An electron moves in a model spherical well: the potential is $-V_0$ within 1 bohr of the centre and zero beyond. For each angular momentum $l$, the radial Schrödinger equation gives the lowest level $\varepsilon$. The critical depth $V_c$, at which that level just becomes bound, differs from one $l$ to the next, so the horizontal axis counts depth from each curve's own $V_c$.

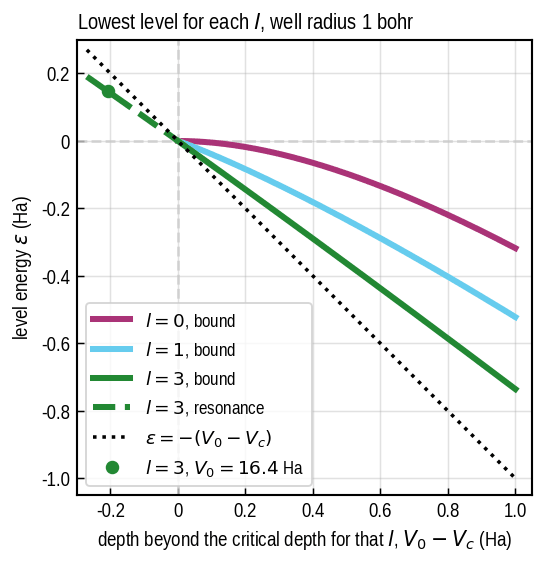

**Question.** An $l=0$ electron is bound in a well 0.6 Ha deeper than its critical depth. Roughly what is the probability of finding the electron *outside* the well, at $r>1$ bohr?

- **A.** 0.25
- **B.** 0.4
- **C.** 0.6
- **D.** 0.8

**Answer: C.**

Deepen the well by a small amount $\delta V$. The potential changes only at $r<1$ bohr, so to first order the level drops by $\delta V$ times the probability $p_{\rm in}$ of finding the electron there. The change in the wavefunction enters only at second order. Hence

$$\frac{d\varepsilon}{dV_0}=-p_{\rm in}.$$

The steepness of a solid curve is therefore the share of the electron inside the well. The dotted line, with slope $-1$, is what an electron held entirely inside would follow.

For the slope of the magenta curve at 0.6 Ha, take the gridlines on either side, at 0.4 and 0.8 Ha. Between them the level falls by about 0.15 Ha, so $p_{\rm in}\approx0.15/0.4\approx0.4$. The remaining 0.6 lies outside: this bound electron spends most of its time where the potential is zero.

**Why the others fail**

- **A** is the outside share for $l=3$, from the slope of the green curve at the same horizontal position. Equal depth beyond threshold doesn't mean equal confinement: the centrifugal barrier, $l(l+1)/2r^2$ in Hartree units, suppresses the $l=3$ tail, and $l=0$ has no such barrier.
- **B** is the slope itself, which is the probability inside.
- **D** comes from the straight line joining the origin to the magenta curve at 0.6 Ha. Its slope gives $p_{\rm in}$ averaged over all depths from threshold up to this one. The curve steepens along the way, so the average is lower than the local value.

The same reading works at the origin, where the binding energy vanishes. Compare how the magenta and green curves leave that point: as $l=0$ approaches threshold, the electron spreads almost entirely outside the well, while an $l=3$ electron with no binding energy left is still mostly inside.